# The characterization parameter $\psi_{JT}$ and the resistance $\theta_{JC}$

**The line under comment.** A package is described by two resistors, $R_{JC}$ from junction to case top and $R_{JB}$ from junction to board. The resistances $R_{CA}$ and $R_{BA}$ join the case top and the board to surroundings at one common temperature. Then

$$\psi_{JT}=\theta_{JC}\,\frac{R_{JB}+R_{BA}}{R_{JC}+R_{CA}+R_{JB}+R_{BA}},\qquad \theta_{JC}=R_{JC}.$$

Hence $\psi_{JT}<\theta_{JC}$, and at fixed $R_{JC}$ the two approach each other exactly when the share of heat leaving through the board tends to zero.

---

**Comment 1, on "two resistors": the premises.**

- The state is steady, and the whole power $P>0$ is released at the junction node, of temperature $T_J$.
- The case top and the board are each one node, with temperatures $T_{top}$ and $T_B$.
- All four resistances are positive, finite and independent of temperature and power.
- Heat leaves the junction by two branches alone, and no heat passes directly between case and board.
- The coolant behind the case top and the surroundings of the board are both at $T_A$. Comment 7 lifts this premise.

Heat flows are counted positive outward: $q_C$ through the case top, $q_B$ through the board. The resistors of each branch are in series, so write

$$R_t=R_{JC}+R_{CA},\qquad R_b=R_{JB}+R_{BA}.$$

For a package on a cold plate, $R_{CA}$ contains everything between the case top and the coolant, including the interface layer.

**Comment 2, on "$\theta_{JC}$": why it equals $R_{JC}$.**

The resistance $\theta_{JC}$ is defined as $(T_J-T_{top})/P$ under the condition that all heat leaves through the case top. Under that condition $q_C=P$. The drop across the upper package resistor is $T_J-T_{top}=R_{JC}\,q_C=R_{JC}P$, and division by $P$ gives $\theta_{JC}=R_{JC}$. The value of $R_{CA}$ has dropped out, so within this model $\theta_{JC}$ belongs to the package alone.

**Comment 3, on "characterization parameter": why it is not a resistance.**

The definition of $\psi_{JT}$ has the same form, but without the condition on the heat path:

$$\psi_{JT}=\frac{T_J-T_{top}}{P}.$$

The temperature drop is caused by $q_C$, while the denominator holds the total power $P=q_C+q_B$. Inserting $T_J-T_{top}=R_{JC}\,q_C$ gives

$$\psi_{JT}=R_{JC}\,\frac{q_C}{P}=R_{JC}\left(1-\frac{q_B}{P}\right).\tag{1}$$

This step uses Ohm's law for one resistor and the energy balance at the junction. It does not use the temperature of the surroundings.

**Comment 4, on "the fraction": how the heat divides.**

Both branches run from $T_J$ to $T_A$, so they carry the same total temperature drop:

$$T_J-T_A=q_C R_t=q_B R_b.$$

Replace $q_B$ by $P-q_C$:

$$q_C R_t=(P-q_C)R_b\quad\Rightarrow\quad q_C(R_t+R_b)=P R_b.$$

Therefore

$$\frac{q_C}{P}=\frac{R_b}{R_t+R_b},\qquad \frac{q_B}{P}=\frac{R_t}{R_t+R_b}.\tag{2}$$

The share of one branch has the resistance of the *other* branch in its numerator. Putting the first of these into (1) gives

$$\psi_{JT}=R_{JC}\,\frac{R_b}{R_t+R_b},\tag{3}$$

which is the stated line once $R_t$ and $R_b$ are written out.

**Comment 5, on "$\psi_{JT}<\theta_{JC}$": the size of the gap.**

From (1) and (2),

$$\frac{\theta_{JC}-\psi_{JT}}{\theta_{JC}}=\frac{q_B}{P}=\frac{R_t}{R_t+R_b}.\tag{4}$$

With positive, finite resistances the right side lies strictly between 0 and 1. So $0<\psi_{JT}<\theta_{JC}$, and the relative shortfall of $\psi_{JT}$ is the board's share of the heat. At fixed $R_{JC}$, the statements $\psi_{JT}\to\theta_{JC}$ and $q_B/P\to0$ are therefore equivalent.

**Comment 6, on "approach each other": insulation and cooling are different limits.**

By (4), the shortfall vanishes when $R_t/R_b\to0$. For a given package, this ratio falls when $R_{BA}$ is raised or $R_{CA}$ is lowered, and the two changes do not lead equally far.

*Insulate the board.* Keep the other resistances fixed and let $R_{BA}\to\infty$. Then $R_b\to\infty$ and $\psi_{JT}\to R_{JC}$.

*Improve the cold plate.* Keep the package and the board fixed and let $R_{CA}\to0$. Then $R_t\to R_{JC}$, which is not zero, and

$$\psi_{JT}\to\frac{R_{JC}R_b}{R_{JC}+R_b}<R_{JC}.$$

This limit is the parallel combination of $R_{JC}$ and the board branch. A perfect cold plate thus leaves a relative shortfall $R_{JC}/(R_{JC}+R_b)$, because the junction remains warmer than the surroundings and still drives heat into the board.

The derivatives of (3) show both directions:

$$\frac{\partial\psi_{JT}}{\partial R_{CA}}=-\frac{R_{JC}R_b}{(R_t+R_b)^2}<0,\qquad
\frac{\partial\psi_{JT}}{\partial R_{BA}}=\frac{R_{JC}R_t}{(R_t+R_b)^2}>0.$$

The same package can therefore have a different $\psi_{JT}$ in a different environment, although its $\theta_{JC}$ is unchanged.

$R_{BA}$ is varied in the plot of $\psi_{JT}$ from (3), for three values of $R_{CA}$ and with the assumed package resistances $R_{JC}=$ 0.10 K/W and $R_{JB}=$ 2 K/W held fixed. All three curves rise towards $\theta_{JC}$ as the board is insulated. With a perfect cold plate, $R_{CA}=0$, the curve lies highest, but at small $R_{BA}$ it still stays visibly below $\theta_{JC}$.

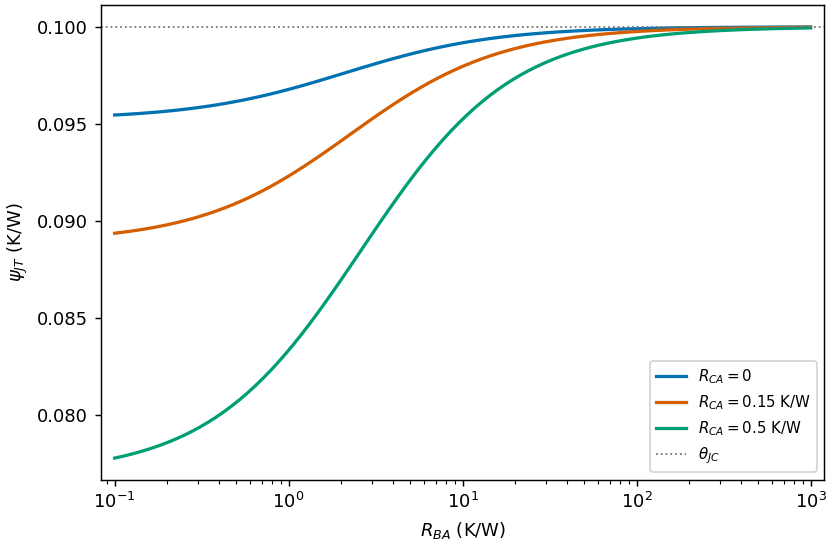

**Comment 7, on "one common temperature": what the inequality owes to it.**

Let the coolant be at $T_1$ and the surroundings of the board at $T_2$, with $\Delta=T_2-T_1$. The junction temperature, written along each branch, is

$$T_J=T_1+q_C R_t=T_2+(P-q_C)R_b.$$

Solving for $q_C$ and using (1), which still holds, gives

$$q_C=\frac{P R_b+\Delta}{R_t+R_b},\qquad
\psi_{JT}=R_{JC}\,\frac{R_b+\Delta/P}{R_t+R_b}.\tag{5}$$

For $\Delta=0$ this is (3). The numerator exceeds the denominator when $\Delta>P R_t$, and then $\psi_{JT}>\theta_{JC}$. The reason is visible in the board flow,

$$q_B=P-q_C=\frac{P R_t-\Delta}{R_t+R_b},$$

which is negative in that case: heat enters through the board and leaves through the top, so the top carries more than $P$. The bound $\psi_{JT}<\theta_{JC}$ thus rests on heat leaving through the board, which a common temperature $T_A$ guarantees.

Insulation removes this dependence as well. At fixed $\Delta/P$ and $R_t$, the fraction in (5) tends to 1 as $R_b\to\infty$.

**Comment 8, on reading the line backwards: from $\psi_{JT}$ to $\theta_{JC}$.**

Return to a common $T_A$. Since $R_t$ contains $R_{JC}$, the unknown stands in both numerator and denominator of (3). Multiply out:

$$\psi_{JT}(R_{JC}+R_{CA}+R_b)=R_{JC}R_b.$$

Collect the terms in $R_{JC}$:

$$\theta_{JC}=R_{JC}=\frac{\psi_{JT}\,(R_{CA}+R_b)}{R_b-\psi_{JT}}.$$

The denominator is positive, because (3) can be written as $\psi_{JT}=R_b\,R_{JC}/(R_t+R_b)$ and the factor after $R_b$ is less than 1.

If $q_C$ itself is known, (1) gives the shorter route $\theta_{JC}=(T_J-T_{top})/q_C$.

**Comment 9, in numbers: a flip-chip ASIC on a cold plate with an insulated board.**

A model ASIC dissipates 200 W, with coolant and board surroundings both at 300 K. The assumed resistances are:

| Resistance | Path | Value in K/W |
|---|---|---|
| $R_{JC}$ | junction to case top | 0.10 |
| $R_{CA}$ | case top to coolant | 0.15 |
| $R_{JB}$ | junction to board | 2 |
| $R_{BA}$ | board through insulation to surroundings | 50 |

The branch sums are $R_t=$ 0.25 K/W and $R_b=$ 52.0 K/W. By (2), the top carries $q_C=$ 199.04 W and the board $q_B=$ 0.96 W.

Going up from the coolant, $T_{top}=T_A+q_C R_{CA}=$ 329.86 K and $T_J=T_A+q_C R_t=$ 349.76 K. The drop $T_J-T_{top}$ is 19.90 K, so

$$\psi_{JT}=\frac{T_J-T_{top}}{P}$$

is 0.09952 K/W, against $\theta_{JC}=$ 0.10 K/W. The relative shortfall is 0.478 %, equal to the board's share $q_B/P$, as (4) requires. Dividing the same drop by $q_C$ instead of $P$ returns $\theta_{JC}=$ 0.1000 K/W.